# Floating origin in a polar space group: the null vector and its optimal fixing

In a space group with a single polar direction the diffracted intensities do not change when all atoms move by the same amount along that direction. The least-squares normal matrix is then singular, and one extra condition has to be supplied. This page derives the null vector, solves the normal equations with a constraint and with a restraint, and proves that interatomic distances and their variances are the same for every such choice. With only the polar coordinates refined, it then finds the constraint that minimises a weighted sum of their variances and the restraint that removes their correlations in a random-phase model. Both are applied to a model of wurtzite GaN.

## 1. Premises and notation

**Symmetry.** Positions are columns $\mathbf x=(x,y,z)^T$ of fractional coordinates. A space-group operation $s$ maps $\mathbf x$ to $R_s\mathbf x+\boldsymbol\tau_s$. We assume a single polar direction, the $c$ axis. With $\mathbf e=(0,0,1)^T$,

$$R_s\,\mathbf e=\mathbf e\quad\text{for every } s. \tag{1}$$

This holds in $P6_3mc$, whose matrices $R_s$ are rotations about $c$ and reflections in planes containing $c$. The structure has $N\ge2$ symmetry-independent sites $\mathbf x_j$. By (1), an operation that leaves $\mathbf x_j$ in place also leaves $\mathbf x_j+\varepsilon\mathbf e$ in place, so $z_j$ is a free coordinate on special as well as general positions.

**Scattering.** Diffraction is kinematic. For a reflection $\mathbf h=(h_1,h_2,l)$ the calculated intensity is $I=|F|^2$, with

$$F=\sum_{j=1}^N F_j,\qquad F_j=f_j(\mathbf h)\sum_s \exp\!\big[2\pi i\,\mathbf h\cdot(R_s\mathbf x_j+\boldsymbol\tau_s)\big]. \tag{2}$$

The inner sum has one term for each distinct atom of site $j$ in the cell. The factor $f_j$ contains the scale, the occupancy and an isotropic displacement factor. It may be complex and does not depend on the coordinates.

**Least squares.** The column $\mathbf p$ holds $n$ parameters, among them all $z_j$. The observed intensities have independent errors of zero mean and known variances $\sigma_{\mathbf h}^2$, and $W=\mathrm{diag}(1/\sigma_{\mathbf h}^2)$ is held fixed. Let $\mathbf r$ be the column of observed minus calculated intensities and $J$ the matrix of derivatives $\partial I_{\mathbf h}/\partial p_\mu$. Minimising the linearised sum $\chi^2=(\mathbf r-J\,\delta\mathbf p)^TW(\mathbf r-J\,\delta\mathbf p)$ gives the normal equations

$$A\,\delta\mathbf p=\mathbf b,\qquad A=J^TWJ,\qquad \mathbf b=J^TW\mathbf r. \tag{3}$$

The matrix $A$ is symmetric and positive semidefinite. Since $\mathbf r$ has covariance $W^{-1}$, the column $\mathbf b$ has covariance $J^TWW^{-1}WJ=A$. All variances below refer to this linearised problem, with the cell parameters held fixed. A covariance matrix $V$ defines the correlation coefficients $\rho_{jk}=V_{jk}/\sqrt{V_{jj}V_{kk}}$.

**Rank.** We assume that the data determine everything except the origin, so that $A$ has rank $n-1$.

## 2. The null vector

Write $\mathbf x_j=(x_j,y_j,0)^T+z_j\mathbf e$. By (1), $z_j$ enters every term of $F_j$ through the same factor $\exp(2\pi i\,l z_j)$. Hence $\partial F_j/\partial z_j=2\pi i\,lF_j$, and

$$\frac{\partial I}{\partial z_j}=2\,\mathrm{Re}\big(2\pi i\,l\,F_jF^*\big)=-4\pi l\,\mathrm{Im}\big(F_jF^*\big). \tag{4}$$

Let $\mathbf t$ be the column with 1 in the place of each $z_j$ and 0 elsewhere. The common shift $\mathbf p\to\mathbf p+\varepsilon\mathbf t$ multiplies every $F_j$, and therefore $F$, by $\exp(2\pi i\,l\varepsilon)$. The modulus $|F|$ is unchanged, for complex $f_j$ as well as real ones. In differential form, the sum of (4) over $j$ is $-4\pi l\,\mathrm{Im}(FF^*)=0$. Thus $J\mathbf t=0$, and by (3)

$$A\mathbf t=0,\qquad \mathbf t^T\mathbf b=0. \tag{5}$$

By the rank premise, $\mathbf t$ spans the null space of $A$. The second relation says that $\mathbf b$ is orthogonal to this null space, so the normal equations have solutions. They form a line: any multiple of $\mathbf t$ can be added to one of them. Fixing the origin means choosing a point on that line.

## 3. Fixing the origin by a constraint

Hold a weighted sum $\sum_j u_jz_j$ at its starting value:

$$\mathbf u^T\delta\mathbf p=0,\qquad \mathbf u^T\mathbf t=\sum_j u_j=1. \tag{6}$$

The column $\mathbf u$ has zeros in the places of all other parameters. If the weights summed to zero, $\mathbf t$ itself would obey the constraint and the origin would still float. Any other sum can be scaled to 1. Holding one coordinate fixed is the case in which one $u_j$ is 1 and the rest vanish.

Let the $n-1$ columns of a matrix $C$ be a basis of the vectors orthogonal to $\mathbf u$, so that $C^T\mathbf u=0$. The allowed shifts are $\delta\mathbf p=C\mathbf y$, and minimising $\chi^2$ over $\mathbf y$ gives

$$(C^TAC)\,\mathbf y=C^T\mathbf b .$$

The reduced matrix $C^TAC$ is positive definite. Indeed, $\mathbf y^TC^TAC\mathbf y=0$ requires $C\mathbf y=\lambda\mathbf t$. Multiplying by $\mathbf u^T$ gives $\lambda=0$, and then $\mathbf y=0$ because the columns of $C$ are independent. The solution is therefore

$$\delta\mathbf p_u=V_u\mathbf b,\qquad V_u=C\,(C^TAC)^{-1}C^T. \tag{7}$$

The matrix $V_u$ is symmetric and positive semidefinite, and its null space is spanned by $\mathbf u$. The covariance of $\delta\mathbf p_u$ is $V_uAV_u$, which equals $V_u$ on inserting (7).

To relate different choices of $\mathbf u$, define

$$P_u=E-\mathbf t\,\mathbf u^T,$$

where $E$ is the unit matrix. This matrix slides a vector along $\mathbf t$ until it satisfies (6), because $\mathbf u^TP_u=0$; also $P_u\mathbf t=0$. Any vector splits as $\mathbf v=P_u\mathbf v+(\mathbf u^T\mathbf v)\,\mathbf t$, and the first part can be written as $C\mathbf y$. Using $A\mathbf t=0$ and then (7), we find $V_uA\mathbf v=V_uAC\mathbf y=C\mathbf y=P_u\mathbf v$. Since $\mathbf v$ is arbitrary,

$$V_uA=P_u,\qquad AV_u=P_u^T. \tag{8}$$

It follows that $A\,\delta\mathbf p_u=P_u^T\mathbf b=\mathbf b-\mathbf u\,(\mathbf t^T\mathbf b)=\mathbf b$. The constrained shift solves the full equations (3), so the constraint does not raise the minimum of $\chi^2$.

Now take a second set of weights $\mathbf u'$. From (8) and (5), $AV_{u'}A=AP_{u'}=A$. Insert this for the middle factor of $V_u=V_uAV_u$, and insert $\mathbf b=A\,\delta\mathbf p_{u'}$ in (7). With (8) the results are

$$V_u=P_u\,V_{u'}\,P_u^T,\qquad \delta\mathbf p_u=P_u\,\delta\mathbf p_{u'}. \tag{9}$$

A refinement made with one origin can thus be converted to any other without returning to the data.

## 4. Fixing the origin by a restraint

Keep all $n$ parameters and add the term $w\,(\mathbf u^T\delta\mathbf p)^2$, with $w>0$, to $\chi^2$. The normal matrix becomes $M=A+w\,\mathbf u\mathbf u^T$, and the right-hand side is still $\mathbf b$. The inverse is

$$M^{-1}=V_u+\frac{\mathbf t\,\mathbf t^T}{w}. \tag{10}$$

To prove this, multiply out and use (8), $A\mathbf t=0$, $\mathbf u^TV_u=0$ and $\mathbf u^T\mathbf t=1$:

$$\big(A+w\,\mathbf u\mathbf u^T\big)\Big(V_u+\frac{\mathbf t\mathbf t^T}{w}\Big)=P_u^T+\mathbf u\,\mathbf t^T=E .$$

Because $\mathbf t^T\mathbf b=0$, the restrained shift $M^{-1}\mathbf b$ equals $V_u\mathbf b$. Restraint and constraint give the same parameters for every $w$.

They differ in the covariance assigned to these parameters. We adopt the convention that the restraint is one more observation, whose target value carries an independent error $\xi$ of variance $1/w$. The right-hand side is then $\mathbf b+w\xi\mathbf u$, with covariance $A+w\,\mathbf u\mathbf u^T=M$. The parameters have covariance $M^{-1}MM^{-1}=M^{-1}$.

In (10), the first term is the scatter caused by the intensity errors. The second is a rigid displacement of the whole structure with variance $1/w$, which the convention assigns to the origin. The constraint is the limit $w\to\infty$.

## 5. Distances do not depend on the choice

Let $d(\mathbf p)$ be any quantity that is unchanged by the common shift. Its gradient $\mathbf g$ then obeys $\mathbf g^T\mathbf t=0$, so that $\mathbf g^TP_u=\mathbf g^T$. Equations (9) and (10) give

$$\mathbf g^T\delta\mathbf p_u=\mathbf g^T\delta\mathbf p_{u'},\qquad \mathbf g^TM^{-1}\mathbf g=\mathbf g^TV_u\,\mathbf g=\mathbf g^TV_{u'}\,\mathbf g. \tag{11}$$

Both the refined value of $d$ and its variance are independent of $\mathbf u$ and $w$.

The vector between two atoms is $R_s\mathbf x_j+\boldsymbol\tau_s-R_{s'}\mathbf x_k-\boldsymbol\tau_{s'}$ plus a lattice translation. Under the common shift it changes by $\varepsilon(R_s-R_{s'})\mathbf e$, which vanishes by (1). Equation (11) therefore covers all interatomic distances and angles.

The invariance belongs to the full quadratic form. For example,

$$\mathrm{Var}(z_k-z_j)=V_{jj}+V_{kk}-2V_{jk}, \tag{12}$$

and the three terms separately depend on the choice of origin. Adding the two standard uncertainties in quadrature gives the right answer if and only if $V_{jk}=0$. This sets two aims for the choice of $\mathbf u$ and $w$: small coordinate variances and small correlations.

## 6. The constraint with the least variance inflation

From here on the $z_j$ are the refined parameters and all others are held fixed, so $n=N$ and $\mathbf t=(1,\dots,1)^T$. Each $A_{jj}$ is positive, since a zero diagonal element would give a second null vector.

If $z_j$ were refined alone, its variance would be $1/A_{jj}$. The product $A_{jj}(V_u)_{jj}$ compares the variance in the joint refinement with this value. We take the sum of these ratios as the quantity to be minimised:

$$\Phi(\mathbf u)=\sum_jA_{jj}(V_u)_{jj}=\mathrm{tr}(DV_u),\qquad D=\mathrm{diag}(A_{11},\dots,A_{NN}).$$

Consider the weights

$$\mathbf u^*=\frac{D\mathbf t}{\mathbf t^TD\mathbf t},\qquad\text{that is,}\qquad u_j^*=\frac{A_{jj}}{\mathrm{tr}A}, \tag{13}$$

and call their covariance matrix $V_*$. By (9), $V_u=P_uV_*P_u^T$ for any other $\mathbf u$. Expanding the trace,

$$\Phi(\mathbf u)=\mathrm{tr}(DV_*)-2\,\mathbf u^TV_*D\mathbf t+(\mathbf t^TD\mathbf t)\,\mathbf u^TV_*\mathbf u .$$

The middle term vanishes, because $D\mathbf t$ is proportional to $\mathbf u^*$ and $V_*\mathbf u^*=0$. Hence

$$\Phi(\mathbf u)=\Phi(\mathbf u^*)+(\mathrm{tr}A)\;\mathbf u^TV_*\mathbf u. \tag{14}$$

The last term is positive unless $\mathbf u$ is parallel to $\mathbf u^*$, and the normalisation (6) then makes the two equal. **Weights proportional to the diagonal of the normal matrix are the unique minimiser of $\Phi$.**

## 7. Correlations in a random-phase model

### The averaged normal matrix

To connect the weights with the atomic numbers $Z_j$, we add two premises.

1. The matrix $A$ is replaced by its average $\bar A$ over independent $z_j$, each uniform between 0 and 1, at fixed $W$. For $l\ne0$ the phases $\varphi_j$ of the $F_j$ are then independent and uniform. Reflections with $l=0$ contribute nothing, by (4).
2. Each site has the same share of the scattering in every reflection: $|F_j|^2=q_jS(\mathbf h)$, with $q_j>0$ and $\sum_jq_j=1$.

The second premise holds if $f_j=Z_jf_0(\mathbf h)$ with a common function $f_0$, and if the inner sum in (2) has the same modulus for all sites. In that case

$$q_j=\frac{Z_j^2}{\sum_mZ_m^2}. \tag{15}$$

With $F=\sum_mF_m$, equation (4) becomes

$$\frac{\partial I}{\partial z_j}=-4\pi l\,S\sum_{m\ne j}\sqrt{q_jq_m}\,\sin(\varphi_j-\varphi_m).$$

The average of $\sin(\varphi_j-\varphi_m)\sin(\varphi_k-\varphi_{m'})$ is $1/2$ for $(k,m')=(j,m)$ and $-1/2$ for $(k,m')=(m,j)$. Otherwise it is zero, because some phase occurs in one factor and not in the other.

For $j=k$, every $m\ne j$ contributes, and the averaged product of derivatives is $8\pi^2l^2S^2q_j(1-q_j)$. For $j\ne k$ a single term survives, giving $-8\pi^2l^2S^2q_jq_k$. Summing over reflections, with $Q=\mathrm{diag}(q_1,\dots,q_N)$,

$$\bar A=K\,(Q-\mathbf q\mathbf q^T),\qquad K=8\pi^2\sum_{\mathbf h}\frac{l^2S^2}{\sigma_{\mathbf h}^2}. \tag{16}$$

The form $\mathbf v^T\bar A\mathbf v$ is $K$ times the variance of the numbers $v_j$ under the weights $q_j$. It vanishes if and only if all $v_j$ are equal. Thus $\bar A$ has rank $N-1$ and null vector $\mathbf t$, and Sections 3 to 6 apply to it.

### The restraint that removes the correlations

All off-diagonal elements of (16) come from the term $-K\mathbf q\mathbf q^T$, which a restraint can cancel:

$$\mathbf u=\mathbf q,\quad w=K\qquad\Longrightarrow\qquad M=KQ,\quad (M^{-1})_{jk}=\frac{\delta_{jk}}{Kq_j}. \tag{17}$$

**With these weights the coordinates of the model are uncorrelated**, and under (15) their standard uncertainties are proportional to $1/Z_j$.

For $N\ge3$ no other restraint does this. A diagonal $M$ requires $wu_ju_k=Kq_jq_k$ for all $j\ne k$. Multiplying the conditions for the pairs $(j,k)$ and $(j,m)$ and dividing by that for $(k,m)$ gives $wu_j^2=Kq_j^2$. The $u_j$ have a common sign and sum to 1, so $\mathbf u=\mathbf q$ and $w=K$. For $N=2$ there is a single condition, which is solved in Section 8.

### Correlations left by a constraint

Equations (10) and (17) give $V_q=(Q^{-1}-\mathbf t\mathbf t^T)/K$. Equation (9) with $P_u\mathbf t=0$ then gives $V_u=P_uQ^{-1}P_u^T/K$, or

$$K\,(V_u)_{jk}=\frac{\delta_{jk}}{q_j}-\frac{u_j}{q_j}-\frac{u_k}{q_k}+\sum_m\frac{u_m^2}{q_m}. \tag{18}$$

**One site fixed.** With $u_1=1$, the other sites have $K(V_u)_{jk}=\delta_{jk}/q_j+1/q_1$. For two different such sites,

$$\rho_{jk}=\big[(1+q_1/q_j)(1+q_1/q_k)\big]^{-1/2}.$$

For equal sites this is $1/2$, however large $N$ is.

**Weights $\mathbf u=\mathbf q$.** Now $K(V_u)_{jk}=\delta_{jk}/q_j-1$, and for $j\ne k$

$$\rho_{jk}=-\sqrt{\frac{q_jq_k}{(1-q_j)(1-q_k)}}. \tag{19}$$

For equal sites this is $-1/(N-1)$, which tends to zero as $N$ grows.

**Diagonal weights.** By (16), $\bar A_{jj}=Kq_j(1-q_j)$. The weights (13) are therefore

$$u_j^*=q_j(1+\gamma_j),\qquad \gamma_j=\frac{\sum_mq_m^2-q_j}{1-\sum_mq_m^2}.$$

Both $q_j$ and $\sum_mq_m^2$ lie between 0 and the largest share $q_{\max}$, so $|\gamma_j|\le q_{\max}/(1-q_{\max})$. Normalisation gives $\sum_jq_j\gamma_j=0$, and (18) becomes

$$K(V_*)_{jk}=\frac{\delta_{jk}}{q_j}-1-\gamma_j-\gamma_k+\sum_mq_m\gamma_m^2 .$$

For $q_{\max}\to0$ it follows that $u_j^*=q_j[1+O(q_{\max})]$ and $\rho_{jk}=-\sqrt{q_jq_k}\,[1+O(q_{\max})]$. Weights proportional to $\bar A_{jj}$ are thus close to the weights $q_j$, and nearly remove the correlations, **provided that every site has a small share of the scattering**. Under (15), the $q_j$ are the $Z_j^2$ weights.

## 8. Numerical illustration: a model of wurtzite GaN

### Model and normal matrix

Place Ga (site 1, $Z_1$ = 31) and N (site 2, $Z_2$ = 7) on positions $2b$ of $P6_3mc$, which are $(\tfrac13,\tfrac23,z)$ and $(\tfrac23,\tfrac13,z+\tfrac12)$. The model has assumed cell parameters $a$ = 3.2 Å and $c$ = 5.2 Å and an assumed separation $\Delta=z_2-z_1$ = 0.38. We also assume $f_j=Z_jf_0(\mathbf h)$. All numbers below are results of this model.

For both sites the inner sum in (2) is $G\exp(2\pi i\,lz_j)$, where

$$|G|^2=2+2(-1)^l\cos\frac{2\pi(h_1-h_2)}{3}.$$

Equation (15) therefore holds, with $q_1$ = 0.951, $q_2$ = 0.0485 and $S=|G|^2|f_0|^2(Z_1^2+Z_2^2)$. The intensity is

$$I=S\,\big[1+2\sqrt{q_1q_2}\,\cos(2\pi l\Delta)\big].$$

As data take the reflections with $0\le h_2\le h_1\le2$ and $1\le l\le8$, leaving out those with $G=0$, which have odd $l$ and $h_1=h_2$. There remain $n_l=6$ reflections for each even $l$ and $n_l=3$ for each odd $l$, or 36 in all. Their standard uncertainties are assumed to be $\sigma_{\mathbf h}=\eta S$ with $\eta$ = 0.02, so that $f_0$ cancels from $A$.

The derivatives are $\partial I/\partial z_2=-\partial I/\partial z_1=-4\pi lS\sqrt{q_1q_2}\,\sin(2\pi l\Delta)$. Without any averaging,

$$A=A_0\begin{pmatrix}1&-1\\-1&1\end{pmatrix},\qquad A_0=\frac{16\pi^2q_1q_2}{\eta^2}\sum_{l=1}^8n_l\,l^2\sin^2(2\pi l\Delta). \tag{20}$$

This gives $A_0$ = 7.39 × 10⁶. The two diagonal elements are equal, as $A\mathbf t=0$ demands for two sites, although $Z_1^2/Z_2^2$ = 19.6. The weights (13) are here $(\tfrac12,\tfrac12)$ and differ from the $Z_j^2$ weights.

### Covariances

With $C=(-u_2,u_1)^T$, the reduced matrix is the number $A_0(u_1+u_2)^2=A_0$. Equations (7) and (10) give

$$V_u=\frac1{A_0}\begin{pmatrix}u_2^2&-u_1u_2\\-u_1u_2&u_1^2\end{pmatrix},\qquad M^{-1}=V_u+\frac1w\begin{pmatrix}1&1\\1&1\end{pmatrix}. \tag{21}$$

By (12), $\mathrm{Var}\,\Delta=1/A_0$ for every $\mathbf u$ and $w$, so $\sigma(\Delta)$ = 3.68 × 10⁻⁴. A constraint with two positive weights gives $\rho_{12}=-1$. A restraint with the same weights gives $\rho_{12}=0$ when

$$w=\frac{A_0}{u_1u_2}.$$

For $\mathbf u=\mathbf q$ this weight is 1.60 × 10⁸. The random-phase value from (16) is $K=8\pi^2\eta^{-2}\sum_ln_ll^2$ = 1.92 × 10⁸, which needs no knowledge of $\Delta$.

The Ga–N bond along $c$ has length $d_{\rm ax}=c\Delta$ = 197.6 pm and standard uncertainty $c\,\sigma(\Delta)$ = 0.191 pm. The other three bonds have length $d_{\rm b}=[a^2/3+c^2(\tfrac12-\Delta)^2]^{1/2}$ = 195.0 pm and standard uncertainty $c^2(\tfrac12-\Delta)\,\sigma(\Delta)/d_{\rm b}$ = 0.0612 pm.

The table compares seven ways of fixing the origin. Its column $\sigma(d_{\rm ax})$ uses the full expression (12), while $\sigma_{\rm quad}=c\,[\sigma^2(z_1)+\sigma^2(z_2)]^{1/2}$ omits the covariance. All lengths are in pm.

| Fixing | $\mathbf u$ | $w$ | $c\,\sigma(z_1)$ | $c\,\sigma(z_2)$ | $\rho_{12}$ | $\sigma(d_{\rm ax})$ | $\sigma_{\rm quad}$ |
|---|---|---|---|---|---|---|---|
| constraint | $(1,0)$ | $\infty$ | 0 | 0.191 | undefined | 0.191 | 0.191 |
| constraint | $(\tfrac12,\tfrac12)$ | $\infty$ | 0.0956 | 0.0956 | $-1$ | 0.191 | 0.135 |
| constraint | $\mathbf q$ | $\infty$ | 0.00928 | 0.182 | $-1$ | 0.191 | 0.182 |
| restraint | $(1,0)$ | $A_0$ | 0.191 | 0.270 | 0.707 | 0.191 | 0.331 |
| restraint | $(\tfrac12,\tfrac12)$ | $4A_0$ | 0.135 | 0.135 | 0 | 0.191 | 0.191 |
| restraint | $\mathbf q$ | $A_0/(q_1q_2)$ | 0.0421 | 0.187 | 0 | 0.191 | 0.191 |
| restraint | $\mathbf q$ | $K$ | 0.0387 | 0.186 | −0.0388 | 0.191 | 0.190 |

The uncertainty of the bond length is the same in all seven rows, as (11) requires. The equal-weight constraint minimises $\Phi$, yet its quadrature sum is too small by a factor $\sqrt2$. The restraint on Ga alone with $w=A_0$ makes that sum too large by a factor $\sqrt3$. The two restraints with $w=A_0/(u_1u_2)$ remove the correlation, and their quadrature sums equal $\sigma(d_{\rm ax})$. The random-phase prescription (17), with $Z_j^2$ weights and $w=K$, leaves a correlation of −0.039 and a quadrature sum that is 0.77 % below $\sigma(d_{\rm ax})$.

How strong must the restraint be for the quadrature sum to give the right bond uncertainty? The figure shows $\sigma_{\rm quad}$ against $w/A_0$ for the three choices of $\mathbf u$ in the table, with the data held fixed, beside the invariant $\sigma(d_{\rm ax})$ = 0.191 pm. A weak restraint always makes the sum too large; the curve for equal weights crosses the correct value at $w=4A_0$ and that for $\mathbf u=\mathbf q$ at $w$ = 21.7 $A_0$, close to $K$ = 25.9 $A_0$, while the curve for Ga alone reaches it only as $w\to\infty$.

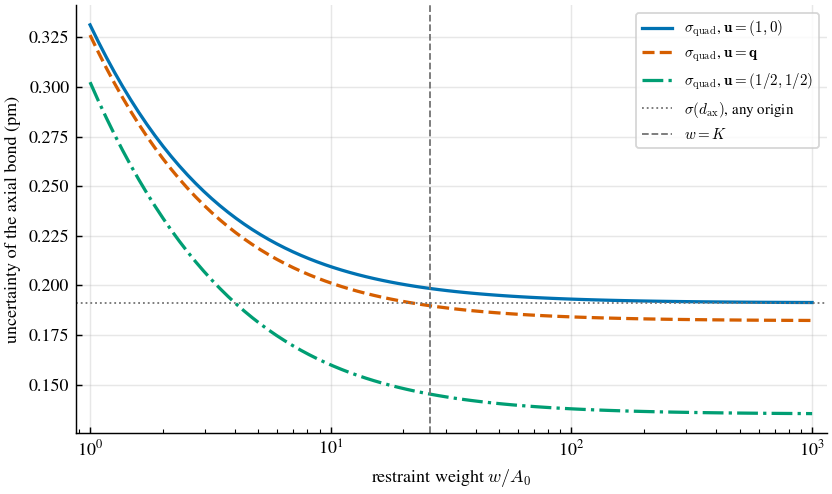

